Worst-case electrothermal stability of a saturated MOSFET

Model and conventions

A SiC trench MOSFET with a nitrided gate oxide carries a linear pulse of 10 ms: the gate bias Vg and the drain voltage Vds are held constant, and the channel stays in saturation. Current and temperature are taken as uniform over the device. With the overdrive u = Vg − Vt, the drain current is

I = (K/2) u², 0 < u ≤ Vds.

The transconductance parameter follows K ∝ T^(−m) with m > 0, and the threshold voltage follows dVt/dT = −b with b > 0. The values of K and b are those at the junction temperature T at the end of the pulse.

Let Zth be the thermal impedance at the pulse length, that is, the temperature rise at the end of the pulse per unit of constant power. The model holds the power at its final value throughout the pulse, so that

T = T₀ + Zth Vds I(Vg, T),

where T₀ is the starting temperature. Differentiation at fixed Vg, Vds and Zth gives

dT/dT₀ = 1/(1 − S), S = Vds Zth (∂I/∂T) at fixed Vg.

The operating point is called stable when S < 1, so that a small increase in T₀ produces a finite, positive increase in T. The worst case is sought over all overdrives in saturation at one prescribed T. The starting temperature then follows from the heat balance and differs from one overdrive to another.

The device is a model with these parameters:

K = 10 A/V² at T (assumed)
b = 5 mV/K (assumed)
m = 2.5 (assumed)
Zth = 0.1 K/W at 10 ms (assumed)
T = 500 K and Vds = 300 V (given)

The question is whether the device is stable at every gate bias in saturation at this T and Vds, and up to which drain voltage this remains so.

An attempt that goes wrong

The following argument reaches a wrong answer.

(W1) At fixed Vg, heating lowers the threshold and lowers K. The two contributions add up to

∂I/∂T = K b u − (m/2) K u²/T.

(W2) As a function of u this is a parabola that opens downward. At its top, at overdrive u_w, the derivative with respect to u vanishes, so K b = m K u_w/T. Substitution into (W1) gives the greatest slope as K b u_w/2.

(W3) The top is the point where the temperature coefficient is zero. Setting K b u = (m/2) K u²/T gives u_w = 2bT/m.

(W4) The greatest slope is therefore K b² T/m, and stability at every gate bias requires

Vds Zth K b² T/m < 1.

For the model device, (W3) puts the worst overdrive at 2 V, and (W4) gives S = 1.50. The attempt declares the device unstable at 300 V and sets the drain voltage limit at 200 V.

The symptom

Put the overdrive from (W3) back into (W1):

K b (2bT/m) − (m/2) (K/T) (2bT/m)² = K b (2bT/m) − K b (2bT/m) = 0.

The attempt claims a slope of 50 mA/K at this overdrive, but its own first line gives zero there. A bias at which the current does not respond to temperature has S = 0 and cannot be the bias of greatest instability, because (W1) is positive at smaller overdrives.

The faulty line

The fault is in (W3). Two different conditions have been exchanged:

Zero temperature coefficient: ∂I/∂T = 0.
Greatest instability: ∂/∂u (∂I/∂T) = 0.

The first locates a zero of the parabola, the second its top. The zeros lie at u = 0 and u = 2bT/m, and the top lies midway between them. Lines (W1) and (W2) are correct; (W4) inherits the error by inserting a zero of the parabola into a formula that holds at its top.

The mended derivation

From K ∝ T^(−m) follows dK/dT = −mK/T. At fixed Vg, du/dT = −dVt/dT = b. The product rule gives

∂I/∂T = (u²/2)(dK/dT) + K u (du/dT)
= K b u − (m/2) K u²/T.

Completing the square turns this into

∂I/∂T = (K/2) b² T/m − (m/2) (K/T) (u − bT/m)².

The second term is never positive and vanishes at one overdrive,

u_w = bT/m.

Provided that u_w ≤ Vds, this point lies in saturation, and the greatest slope is

(∂I/∂T)max = (K/2) b² T/m.

The overdrive of zero temperature coefficient is u_Z = 2bT/m, twice u_w. Below u_Z the current rises with temperature; above u_Z it falls.

Since Vds Zth is positive and independent of u, S is greatest where the slope is greatest. Stability at every gate bias in saturation, at the prescribed T, therefore requires

Vds Zth (K/2) b² T/m < 1.

The condition is necessary because u_w is itself one of the biases considered. It is sufficient because no other overdrive gives a larger S.

The same result can be written with the overdrive of zero temperature coefficient. Since u_w = u_Z/2, the greatest slope K b u_w/2 equals K b u_Z/4. The attempt used K b u_Z/2 instead.

The size of the error

For the model device the two overdrives are

greatest instability: u_w = 1 V
zero temperature coefficient: u_Z = 2 V

Both lie below Vds, as saturation requires. The results compare as follows.

Greatest slope: 25 mA/K, against 50 mA/K in the attempt.
Greatest S at 300 V: 0.750, against 1.50 in the attempt.
Drain voltage limit: 400 V, against 200 V in the attempt.

The attempt doubles S and halves the permitted drain voltage. At 300 V this reverses the verdict: the model device is stable at every gate bias in saturation at the prescribed T, while the attempt calls it unstable. The ratio of the two limits does not depend on the parameter values, since K, b, T, m and Zth enter both limits in the same way.

S peaks at u_w and returns to zero at u_Z; its peak stays below S = 1 at 300 V and just touches that line at 400 V. The curves show S against the overdrive u for these two drain voltages, with T = 500 K, Zth = 0.1 K/W, K = 10 A/V², b = 5 mV/K and m = 2.5 held fixed.

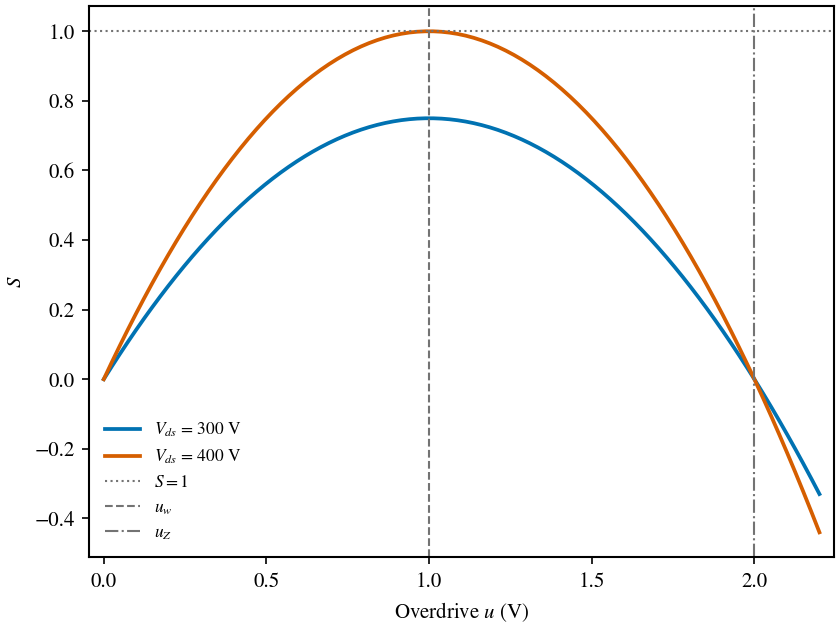

The heat balance shows which starting temperature belongs to the worst bias. There the current is (K/2) (bT/m)² = 5 A, and the temperature rise is

Zth Vds I = S T/m = 150 K.

The pulse thus starts at T₀ = 350 K and ends at 500 K. At this point dT/dT₀ = 1/(1 − S) = 4, so each kelvin added to a small change in starting temperature appears multiplied by this factor at the end of the pulse. At the correct voltage limit S = 1, and the worst bias reaches the same final temperature from T₀ = T(1 − 1/m) = 300 K.

The confusion can also remove the limit altogether. If the slope is evaluated directly at u_Z, S is zero for every Vds, and no voltage appears to be too high. Evaluation at u_w = u_Z/2 restores the limit of 400 V.